Dear colleague,

A right-angled convex mask corner with <110> edges on (100) silicon loses a length 2·R411·t of each edge when {411} facets attack it and {111} etching is neglected. Below I derive this length from the lattice geometry and then use it to find when the tip of a cantilever loses contact with the silicon under it in KOH.

PREMISES AND CONVENTIONS

1. The wafer surface is the plane z = 0, its outward normal is [001], a member of the <100> family, and the silicon fills z ≤ 0. The axes x, y, z are the cubic axes.

2. The mask lies on z = 0, is not etched, and has one convex right-angled corner at the origin. Its two edges run from the corner along [−1, 1, 0] (edge 1) and [−1, −1, 0] (edge 2). Both belong to <110>, and their scalar product is zero, so the corner is right-angled.

3. R411 is the etch rate of a {411} plane measured along the normal of that plane. It is constant in time and the same for all members of the family.

4. At t = 0 the facets that attack the corner pass through it. They belong to {411}, and their traces on the wafer surface belong to <410>. Each facet then moves parallel to itself into the silicon.

5. The silicon still in contact with the mask is the part of the masked area that lies behind all these facets. No further facet forms where two of them meet.

6. The {111} sidewalls below the mask edges do not etch. This premise is dropped in a later section.

COORDINATES ALONG THE EDGES

A point under the mask is reached by going a distance a along edge 1 and a distance b parallel to edge 2, with a ≥ 0 and b ≥ 0. The unit vectors along the edges are (−1, 1)/√2 and (−1, −1)/√2, so

x = −(a + b)/√2,   y = (a − b)/√2.

Edge 1 is the line b = 0, and edge 2 is the line a = 0. Because the edges are perpendicular, b is also the distance of the point from edge 1, and a is its distance from edge 2.

WHICH {411} PLANES ATTACK THE CORNER

A plane with normal (h, k, l) meets the surface z = 0 in a line perpendicular to (h, k). The direction of this trace is [k, −h, 0]. The members of {411} have the numbers 4, 1, 1 as indices, in any order and with any signs.

If l = ±4, then h and k are both ±1 and the trace is of type <110>. Premise 4 excludes this case. There remain l = ±1, with (h, k) = (±4, ±1) or (±1, ±4), and these traces are of type <410>.

A facet that passes through the corner at t = 0 must not already cut off silicon under the mask. With the silicon behind the facet, this requires hx + ky ≤ 0 for every a ≥ 0 and b ≥ 0. Inserting the coordinates gives

hx + ky = −[(h − k)a + (h + k)b]/√2.

The right-hand side is never positive if and only if h − k ≥ 0 and h + k ≥ 0, that is, h ≥ |k|. Of the remaining pairs, (4, 1) and (4, −1) satisfy this. The corner is therefore attacked along two traces:

trace A, from (h, k) = (4, 1), with direction [1, −4, 0];
trace B, from (h, k) = (4, −1), with direction [1, 4, 0].

The sign of l decides whether the facet faces upward or overhangs. I write l = σ with σ = ±1 and keep both possibilities.

THE ANGLE BETWEEN TRACE AND EDGE

Edge 1 is parallel to [1, −1, 0]. Its angle θ with trace A follows from the scalar product:

cos θ = (1·1 + 1·4)/(√2·√17) = 5/√34.

Hence sin θ = √(1 − 25/34) = 3/√34 and tan θ = 3/5, which gives θ = 30.96°. Reflection in the plane y = 0 exchanges edge 1 with edge 2 and trace A with trace B, so trace B makes the same angle with edge 2.

MOTION OF THE TRACES

The normal (4, 1, σ) has length √(16 + 1 + 1) = √18. At t = 0 the facet is the plane 4x + y + σz = 0. After a time t it has moved a distance R411·t against its outward normal, so its equation is

(4x + y + σz)/√18 = −R411·t.

On the wafer surface z = 0 the term with σ drops out, and trace A is the line

4x + y = −√18·R411·t.

The upward-facing and the overhanging facet therefore give the same undercut at the mask.

With the edge coordinates, 4x + y = −(3a + 5b)/√2. Multiplying the equation of the trace by −√2 and using √2·√18 = 6 gives

trace A:   3a + 5b = 6·R411·t.

The reflection y → −y exchanges a and b, so

trace B:   5a + 3b = 6·R411·t.

Silicon lies behind both traces where

3a + 5b ≥ 6·R411·t   and   5a + 3b ≥ 6·R411·t.

THE LENGTH CONSUMED

On edge 1 we have b = 0. The first condition becomes a ≥ 2·R411·t, and the second becomes a ≥ (6/5)·R411·t. Both must hold, so the first one decides. Edge 1 is cut by trace A, and the length lost from the corner is

s = 2·R411·t.

On edge 2 the two conditions exchange roles. Trace B cuts it, and the length lost is again s. This is the stated result, and the edge that each trace cuts is the one with which it makes the angle θ.

A second route gives the same factor. The distance from the origin to the line 4x + y = −√18·R411·t is √(18/17)·R411·t, since (4, 1) has length √17. The trace thus advances in the surface at the speed

V = √(18/17)·R411.

The corner, the foot of the perpendicular on trace A, and the point where trace A cuts edge 1 form a right-angled triangle. Its hypotenuse is s, and the side opposite θ is V·t. Therefore

s = V·t/sin θ = √(18/17)·(√34/3)·R411·t = (√36/3)·R411·t = 2·R411·t.

If you measure the speed V of the trace under the microscope instead of the plane-normal rate, the same length reads s = (√34/3)·V·t. The factor 2 belongs to the plane-normal rate of premise 3.

THE AREA LOST AT ONE CORNER

The two traces meet where a = b. Then 8a = 6·R411·t = 3s, so a = b = 3s/8. For a between 0 and 3s/8, trace B bounds the lost area at b = s − 5a/3. For a between 3s/8 and s, trace A bounds it at b = 3(s − a)/5. Integrating these two boundaries over a gives

lost area = 15s²/128 + 33s²/128 = 3s²/8 = (3/2)·(R411·t)².

The term with 33 comes from trace B and the term with 15 from trace A. This area applies while the fronts from different corners have not yet met.

WHAT A SLOW {111} SIDEWALL CHANGES

Now let the {111} planes etch at the constant plane-normal rate R111. The sidewall below edge 1 has the outward normal (1, 1, 1), of length √3, and starts as x + y + z = 0. After a time t it is

(x + y + z)/√3 = −R111·t.

At z = 0 we have x + y = −√2·b, so the silicon edge has moved in from the mask edge to b = ρ, with

ρ = √(3/2)·R111·t.

Setting b = ρ in the equation of trace A gives the place where the facet now ends, measured along the mask edge from the original corner:

a = 2·R411·t − (5/3)·ρ.

This holds while trace A still reaches the retreated edge before trace B does, that is, while ρ is smaller than the coordinate 3·R411·t/4 of their meeting point. For R111 = 0 the length returns to 2·R411·t.

FROM ONE CORNER TO A CANTILEVER TIP

Take the cantilever to be a film that serves as the mask. It is a straight strip of width w with a square free end, and its sides run along <110>. It is still attached to the silicon below and is exposed to KOH along both sides and at the end. I call the tip released over a length L when no silicon touches the film, anywhere across its width, within the distance L from the free end.

Let ξ be the distance from the free end along the strip and η the distance from one side, with 0 ≤ η ≤ w. At the corner η = 0, the side is one edge and the free end is the other, so a = ξ and b = η. With 6·R411·t = 3s, contact requires

3ξ + 5η ≥ 3s   and   5ξ + 3η ≥ 3s.

Solved for ξ, these conditions and ξ ≥ 0 say that ξ must be at least

g(η) = max{ 0, s − 5η/3, 3(s − η)/5 }.

The vertical plane through the centreline of the strip is a {110} mirror plane of the lattice and maps {411} onto itself. The corner at η = w therefore requires ξ ≥ g(w − η) in the same way. At a given η, contact begins at the larger of g(η) and g(w − η).

The released length is the smallest such value across the width. None of the three entries of g increases with η, so g does not increase either. For η ≤ w/2 the larger value is g(η), which is at least g(w/2). For η ≥ w/2 it is g(w − η), which is again at least g(w/2). The last contact nearest the free end therefore sits on the centreline, and

L = g(w/2) = max{ 0, s − 5w/6, (3/5)(s − w/2) }.

The second and third entries are equal when 2s/5 = 8w/15, that is, at s = 4w/3. This gives three stages:

s ≤ w/2:   L = 0;
w/2 ≤ s ≤ 4w/3:   L = (3/5)(s − w/2);
s ≥ 4w/3:   L = s − 5w/6.

The first stage ends when the two corners have consumed the whole free end, since 2s = w there. At s = 4w/3 the released length is w/2. For any L ≥ w/2 the third stage applies, and with s = 2·R411·t the release time is

t = (L + 5w/6)/(2·R411).

The strip must be long enough for the traces that cut its sides not to reach its root. Its length ℓ must therefore be at least s = L + 5w/6.

In the third stage L grows at the rate 2·R411. Two released lengths L₁ and L₂, read at times t₁ and t₂ in this stage, give

R411 = (L₂ − L₁)/[2(t₂ − t₁)],

and the width of the strip cancels.

The {111} rate does not enter this release time as long as ρ ≤ w/2 and ρ ≤ L. The retreat of the sidewalls adds the conditions ξ ≥ ρ and ρ ≤ η ≤ w − ρ for contact. The point on the centreline at ξ = L satisfies them, so it remains the contact nearest the free end.

NUMERICAL ILLUSTRATION

Consider a model cantilever of width w = 20 µm and length ℓ = 100 µm, whose tip is to be released over L = 50 µm. For the KOH bath I assume R411 = 25 nm/s and R111 = 0.2 nm/s. The times below are those of this model.

The free end has lost its whole silicon edge after

w/(4·R411) = 200 s.

The required L exceeds w/2, so the third stage applies. The length consumed along each side at release is

s = L + 5w/6 = 66.7 µm,

which is shorter than the strip. The release time is

t = s/(2·R411) = 1330 s, or 22.2 minutes.

In this time the {111} sidewalls move in by

ρ = √(3/2)·R111·t = 0.327 µm.

This is less than both w/2 and L, so the release time stands unchanged. The length consumed along each side becomes s − 5ρ/3 = 66.1 µm, which is 0.82 percent less than with {111} etching neglected.

The etching time t is varied in the figure, which shows the consumed length s and the released length L for w = 20 µm and R411 = 25 nm/s, with {111} etching neglected. The released length stays at zero until 200 s, then grows more slowly than s, and from 533 s onward runs parallel to s, a constant 5w/6 below it. It reaches the required length at 1330 s.

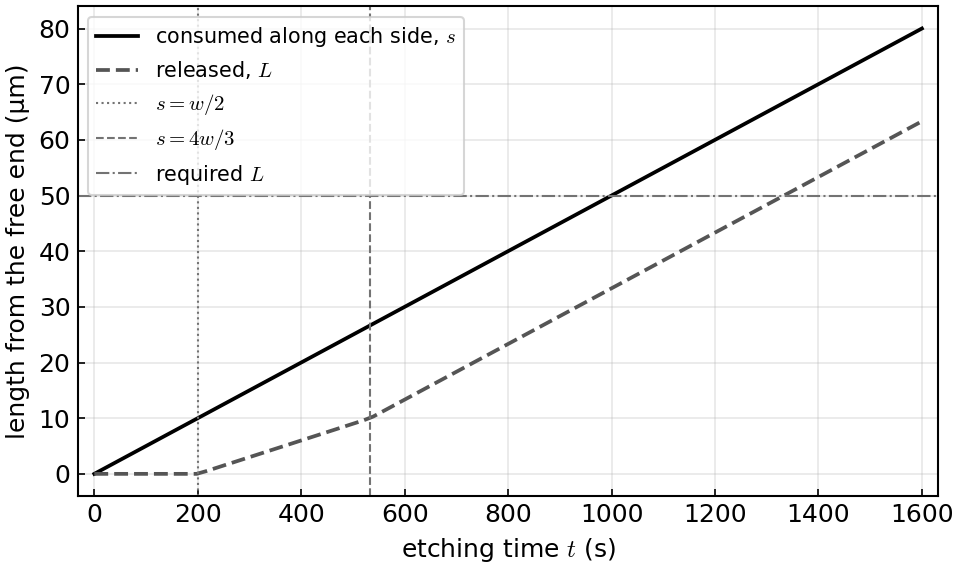

At the moment of release the silicon still touching the film ends in a point on the centreline, 50 µm from the free end. Its two sides each make the angle θ with the axis of the strip, so the full angle at the point is 2θ = 61.93°.